# Landau–Zener hopping from the adiabatic gap alone

## Premises and conventions

Two electronic states are driven by a prescribed classical nuclear path. In a diabatic basis $\{|1\rangle,|2\rangle\}$, whose vectors do not change along the path, the Hamiltonian near a crossing at $t=0$ is

$$
H(t)=\begin{pmatrix} at/2 & V\\ V & -at/2\end{pmatrix},\qquad a>0,\quad V>0,
$$

with constant $a$ and $V$. The mean of the two diabatic energies is omitted, since it multiplies both amplitudes by the same phase. The parameter $a$ is the rate of change of the diabatic energy *difference*. Its sign is fixed by the labelling of the states, and the sign of a real $V$ by the sign of $|2\rangle$.

The eigenvalues of $H$ are $\pm\tfrac12 Z(t)$, where the adiabatic gap is

$$
Z(t)=2\sqrt{\left(\frac{at}{2}\right)^2+V^2}.
$$

The hopping probability $P$ is the probability that a system starting on one adiabatic state at $t\to-\infty$ ends on the other at $t\to+\infty$. Dots denote time derivatives, and a subscript 0 denotes a value at the gap minimum. The claim is

$$
P=\exp\!\left(-\frac{2\pi V^2}{\hbar a}\right)=\exp\!\left(-\frac{\pi}{2\hbar}\sqrt{\frac{Z_0^3}{\ddot Z_0}}\right).
$$

The first equality is derived from the Schrödinger equation, the second from the shape of the gap.

## Step 1: one equation for one amplitude

Put $s=t\sqrt{a/\hbar}$, $g=V/\sqrt{\hbar a}$ and $\delta=g^2=V^2/(\hbar a)$. With primes for $d/ds$, the Schrödinger equation becomes

$$
i c_1'=\tfrac{s}{2}c_1+g\,c_2,\qquad i c_2'=g\,c_1-\tfrac{s}{2}c_2 .
$$

Write $c_1=e^{-is^2/4}f$. Then $ic_1'=e^{-is^2/4}(if'+\tfrac s2 f)$, and the first equation gives

$$
c_2=\frac{i}{g}\,e^{-is^2/4}f' .
$$

Inserting both amplitudes into the second equation and multiplying by $g\,e^{is^2/4}$ gives

$$
-f''+\tfrac{is}{2}f'=g^2f-\tfrac{is}{2}f'
\quad\Longrightarrow\quad
f''-isf'+\delta f=0 .
$$

Each solution $f$ therefore supplies a solution $(c_1,c_2)$ of the pair.

## Step 2: a contour solution

Consider

$$
f(s)=\int_C K\,dk,\qquad K=e^{iks-ik^2/2}\,k^{i\delta-1}.
$$

Differentiation under the integral gives

$$
\left(\partial_s^2-is\,\partial_s+\delta\right)K=(-k^2+ks+\delta)K=-i\,\frac{\partial}{\partial k}(kK).
$$

The integral solves the equation if $kK$ vanishes at both ends of $C$. Let $C$ run from $e^{3\pi i/4}\infty$ to $e^{-i\pi/4}\infty$, passing above $k=0$. In both end directions $e^{-ik^2/2}$ decays as a Gaussian, so the condition is met. The branch cut of $k^{i\delta}$ lies along the negative imaginary axis, with $-\pi/2<\arg k<3\pi/2$.

The second amplitude requires

$$
f'(s)=iJ(s),\qquad J(s)=\int_C e^{iks-ik^2/2}\,k^{i\delta}\,dk,
$$

so $|c_2|=|J|/g$.

## Step 3: the limits in the far future and far past

Complete the square:

$$
iks-\tfrac{i}{2}k^2=\tfrac{i}{2}s^2-\tfrac{i}{2}(k-s)^2 .
$$

On the straight line $k=s+e^{-i\pi/4}u$, with real $u$, the last term equals $-u^2/2$.

**Future, $s\to+\infty$.** This line crosses the imaginary axis at $+is$, above the origin, so $C$ can be moved onto it without touching the cut. On the line $|k|\ge s/\sqrt2$ and $|k^{i\delta}|=e^{-\delta\arg k}\le e^{\pi\delta/4}$. Hence

$$
|f(s)|\le\frac{\sqrt2\,e^{\pi\delta/4}}{s}\int_{-\infty}^{\infty}e^{-u^2/2}\,du\to0 .
$$

In $J$ the factor $(k/s)^{i\delta}$ is bounded and tends to 1 at each fixed $u$. By dominated convergence,

$$
|J(s)|\to\int_{-\infty}^{\infty}e^{-u^2/2}\,du=\sqrt{2\pi}.
$$

This solution therefore ends entirely in diabatic state 2.

**Past, $s\to-\infty$.** The line now crosses the negative imaginary axis at $-i|s|$, below the origin. Moving $C$ onto it leaves an additional path along the two sides of the cut between $0$ and $-i|s|$. There $k=-iy$, $|e^{iks}|=e^{-y|s|}$ and $|e^{-ik^2/2}|=1$, while $|k^{i\delta}|\le e^{\pi\delta/2}$. The cut contributes to $J$ at most

$$
2e^{\pi\delta/2}\int_0^{|s|}e^{-y|s|}\,dy\le\frac{2e^{\pi\delta/2}}{|s|}\to0 .
$$

On the line, at each fixed $u$, $\arg k\to\pi$, so $|k^{i\delta}|\to e^{-\pi\delta}$. More precisely $k^{i\delta}/|s|^{i\delta}\to e^{-\pi\delta}$, and the same bound permits dominated convergence. Thus $|J(s)|\to\sqrt{2\pi}\,e^{-\pi\delta}$, and

$$
\frac{|c_2(-\infty)|^2}{|c_2(+\infty)|^2}=e^{-2\pi\delta}.
$$

## Step 4: the hopping probability

The solution just found is pure at late times. A solution that is pure at early times follows by reflection. Define

$$
\phi_1(s)=c_1(-s),\qquad \phi_2(s)=-c_2(-s).
$$

Reversing $s$ changes the sign of the time derivative, and the minus sign in $\phi_2$ restores the sign of the coupling. Direct insertion confirms that $(\phi_1,\phi_2)$ obeys the original pair of equations.

Since $\phi_1(-\infty)=c_1(+\infty)=0$, this solution starts in state 2. Its probability of remaining there is

$$
\frac{|\phi_2(+\infty)|^2}{|\phi_2(-\infty)|^2}=\frac{|c_2(-\infty)|^2}{|c_2(+\infty)|^2}=e^{-2\pi\delta}.
$$

For a start in state 1, the pair $(-\phi_2^*,\phi_1^*)$ is also a solution, because $H$ is real, symmetric and traceless. It gives the same survival probability.

As $|t|\to\infty$ the ratio $V/(a|t|)$ tends to zero, so adiabatic and diabatic states coincide up to phases. State 2 has energy $-at/2$: it is the upper state in the past and the lower one in the future. Remaining in a diabatic state is therefore a hop between adiabatic states, and

$$
P=e^{-2\pi\delta}=\exp\!\left(-\frac{2\pi V^2}{\hbar a}\right).
$$

## Step 5: eliminating the diabatic parameters

Two derivatives of the gap give

$$
\dot Z=\frac{a^2t}{Z},\qquad
\ddot Z=\frac{a^2}{Z}-\frac{a^4t^2}{Z^3}=\frac{4a^2V^2}{Z^3}.
$$

The minimum is at $t=0$, where the gap is twice the coupling and

$$
\ddot Z_0=\frac{a^2}{Z_0}.
$$

Hence

$$
V=\frac{Z_0}{2},\qquad a=\sqrt{Z_0\ddot Z_0}.
$$

Substitution in the exponent yields

$$
\frac{2\pi V^2}{\hbar a}
=\frac{2\pi}{\hbar}\,\frac{Z_0^2/4}{\sqrt{Z_0\ddot Z_0}}
=\frac{\pi}{2\hbar}\sqrt{\frac{Z_0^3}{\ddot Z_0}},
$$

which proves the Belyaev–Lebedev form

$$
\boxed{P=\exp\!\left(-\frac{\pi}{2\hbar}\sqrt{\frac{Z_0^3}{\ddot Z_0}}\right)}
$$

The evaluation point matters. At a general time $\sqrt{Z^3/\ddot Z}=Z^3/(2aV)$, which is smallest at the gap minimum. Evaluation at another time would give a number below $P$.

## Step 6: curved crossings and sampled gaps

Let the diabatic difference be a smooth function $\Delta(t)$ with $\Delta(0)=0$ and $\dot\Delta(0)\ne0$, while $V$ stays constant. Differentiating $(Z/2)^2=(\Delta/2)^2+V^2$ twice gives

$$
\dot Z^2+Z\ddot Z=\dot\Delta^2+\Delta\ddot\Delta .
$$

At $t=0$ both $\dot Z$ and $\Delta$ vanish, so $Z_0\ddot Z_0=\dot\Delta(0)^2$. The boxed formula then assigns to the curved crossing the probability of the linear crossing with the same coupling and the same slope at $t=0$. This replacement is an additional premise when $\Delta$ is not linear.

For a path $R(t)$ the chain rule reads

$$
\ddot Z=\dot R^2\,\frac{d^2Z}{dR^2}+\ddot R\,\frac{dZ}{dR}.
$$

The last term vanishes at the minimum. The acceleration of the nuclei therefore does not enter $\ddot Z_0$.

Suppose that a trajectory supplies the gaps $Z_-,Z_0,Z_+$ at times $-\tau,0,\tau$, with the minimum at the middle sample. For a linear crossing $Z_\pm^2=Z_0^2+a^2\tau^2$, hence

$$
a=\frac{1}{\tau}\sqrt{\frac{Z_+^2+Z_-^2-2Z_0^2}{2}},\qquad
P=\exp\!\left(-\frac{\pi Z_0^2}{2\hbar a}\right).
$$

Differencing $Z^2$ instead of $Z$ makes this rule free of time-step error for the linear crossing.

## Illustration: mutual neutralisation in a silane plasma

Consider a two-state model of

$$
\mathrm{Si^+ + H^-\rightarrow Si+H}
$$

in a silane deposition plasma. Energies are measured from the separated ions. The ionic diabatic energy is $-\kappa/R$, with $\kappa=e^2/(4\pi\varepsilon_0)$ and $e$ the elementary charge. The neutral diabatic energy is the constant $-D$, with an assumed $D=$ 1.0 eV. The coupling is constant, with an assumed $V=$ 30 meV. The results below belong to this model.

**Crossing.** The diabatic energies meet at

$$
R_x=\frac{\kappa}{D},
$$

which is 14.4 Å. The adiabatic gap is

$$
Z(R)=2\sqrt{\frac{1}{4}\left(D-\frac{\kappa}{R}\right)^2+V^2}.
$$

**Speed.** The collision is head-on, with an initial relative kinetic energy $E=$ 0.1 eV. The masses are 27.977 amu for Si and 1.008 amu for H, with reduced mass $\mu$. The classical path follows the diabatic energy, which is $-D$ at the crossing, so

$$
v=\sqrt{\frac{2(E+D)}{\mu}},
$$

or 14.8 km/s.

**Gaps.** The inward path near the crossing is taken as $R(t)=R_x-vt$ and sampled with $\tau=$ 1 fs:

| Time | Gap (meV) |
|---|---:|
| $-\tau$ | 60.853 |
| $0$ | 60.000 |
| $+\tau$ | 60.889 |

The three-gap rule gives $a=$ 10.3 meV/fs. The exponent $\pi Z_0^2/(2\hbar a)$ is 0.837, and the hopping probability is

$$
P=0.433.
$$

As a check, the diabatic parameters give $a=vD/R_x$ and, through $\exp[-2\pi V^2/(\hbar a)]$, the value 0.433. The relative difference from the three-gap value is 0.01 percent.

**Complete collision.** Assume that both channels are reflected inside $R_x$, so that the crossing is passed twice at the same speed, and that interference between the two routes averages to zero. Neutral atoms emerge if the system stays on its diabatic state in exactly one of the two passages. The neutralisation probability is

$$
P_{\mathrm n}=P(1-P)+(1-P)P=2P(1-P),
$$

which is 0.491 for this model collision. Since $2P(1-P)=\tfrac12-2(P-\tfrac12)^2$, its upper bound under these premises is $\tfrac12$.

The hopping probability $P$ of a single passage falls steadily as the coupling $V$ grows, whereas the neutralisation probability $P_{\mathrm n}$ of the complete collision first rises and then falls. Both are plotted from the three-gap rule with $D=$ 1.0 eV, $E=$ 0.1 eV and $\tau=$ 1 fs held fixed. The maximum of $P_{\mathrm n}$ lies where $P=\tfrac12$, at $V=$ 27.3 meV, close to the marked model coupling of 30 meV.

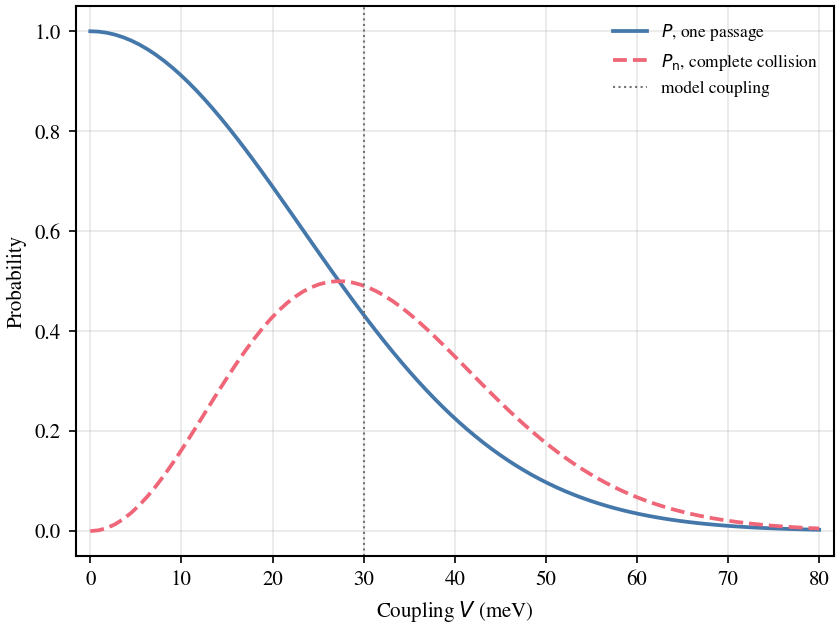

